# Worked example: two energy corrections and one equilibrium constant

In hot hydrogen, chlorine atoms exchange partners: Cl + H₂ = HCl + H. The equilibrium constant is $K = p_\mathrm{HCl}\,p_\mathrm{H}/(p_\mathrm{Cl}\,p_\mathrm{H_2})$, where each $p$ is a partial pressure. The data sheet combines quantum-chemical molecular data with a rough measured spin–orbit splitting for Cl. Molecules are treated as rigid rotors and harmonic oscillators.

**Problem.** Use the levels in panel (a) to predict the spacing of the curves in panel (b), first at 1300 K, then at 300 K.

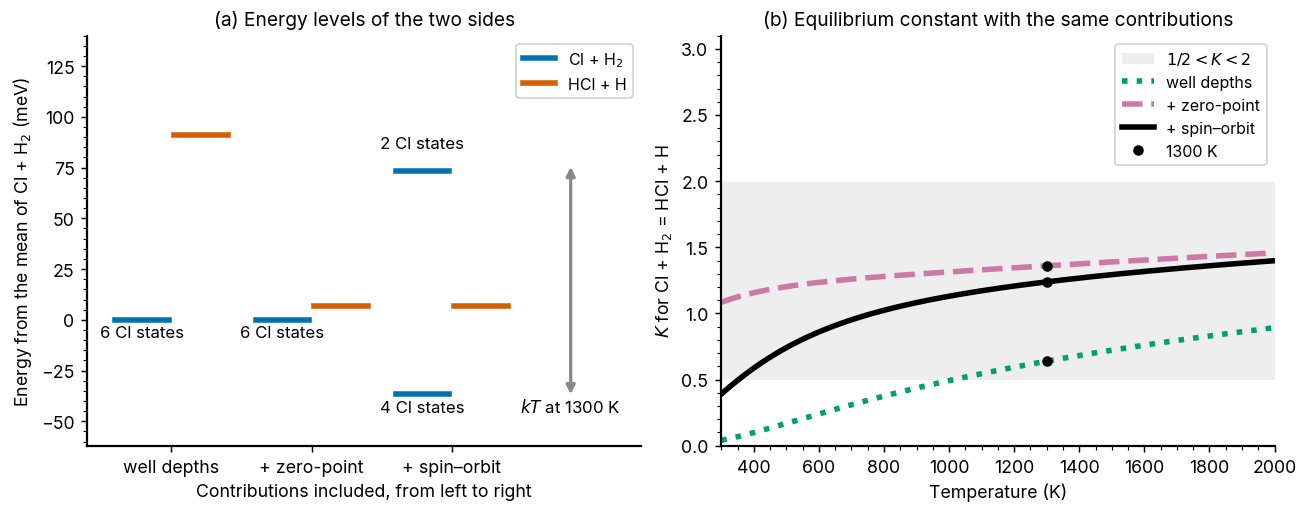

**Step 1: Add zero-point energy.** Use the grey arrow as a ruler: its length is $kT$ at 1300 K. Between the first and second columns, the orange level drops by about three quarters of an arrow. It drops because H₂, with its larger vibrational quantum, has more zero-point energy than HCl, which raises the blue side we measure from.

All three curves share the same rotational, vibrational and mass factors, so these cancel when we compare curves. Only the Boltzmann factor changes:

$$\frac{K_\text{+ zero-point}}{K_\text{well depths}} \approx e^{0.75} \approx 2.1$$

Check it: divide the height of the dot on the dashed curve by that of the dot on the dotted curve.

**Step 2: Split the chlorine level.** In the third column the orange level stays put, but the six Cl states separate. Four move down by 0.33 arrow and two move up by 0.65. Their mean is unchanged, but their Boltzmann sum is not:

$$6 \;\rightarrow\; 4e^{0.33} + 2e^{-0.65} \approx 6.6$$

The four lowered states add about 1.6 to the sum, and the two raised states take away about 1.0. Most of the gain is cancelled, but not all.

Chlorine atoms are on the left of the reaction, so $K$ is multiplied by $6/6.6 \approx 0.91$. That is the small step down from the dashed to the solid curve at the dots.

**Step 3: Cool the gas.** At 300 K, $kT$ is 4.33 times smaller, so both exponents grow by that factor:

$$4e^{1.43} + 2e^{-2.82} \approx 16.7 + 0.1 = 16.8$$

The solid curve should now lie below the dashed one by a factor of $16.8/6 = 2.8$. Compare their heights at the left edge of panel (b). The lowered states now add 12.7 to the sum, while the raised ones take away only 1.9. They can never take away more than the 2 they started with, but the gain from the lowered states keeps growing as the gas cools.

**Result.** A splitting that leaves the mean energy fixed still favours the side that is split, because the exponential gains more from the lowered states than it loses from the raised ones. The effect fades once $kT$ is large compared with the splitting.

**How far to trust it.** The reaction energy is uncertain by at least 20 meV, which shifts $K$ at 1300 K by at least 15%, more than the spin–orbit step there. The ratio found in Step 2 is safer: the reaction energy cancels from it.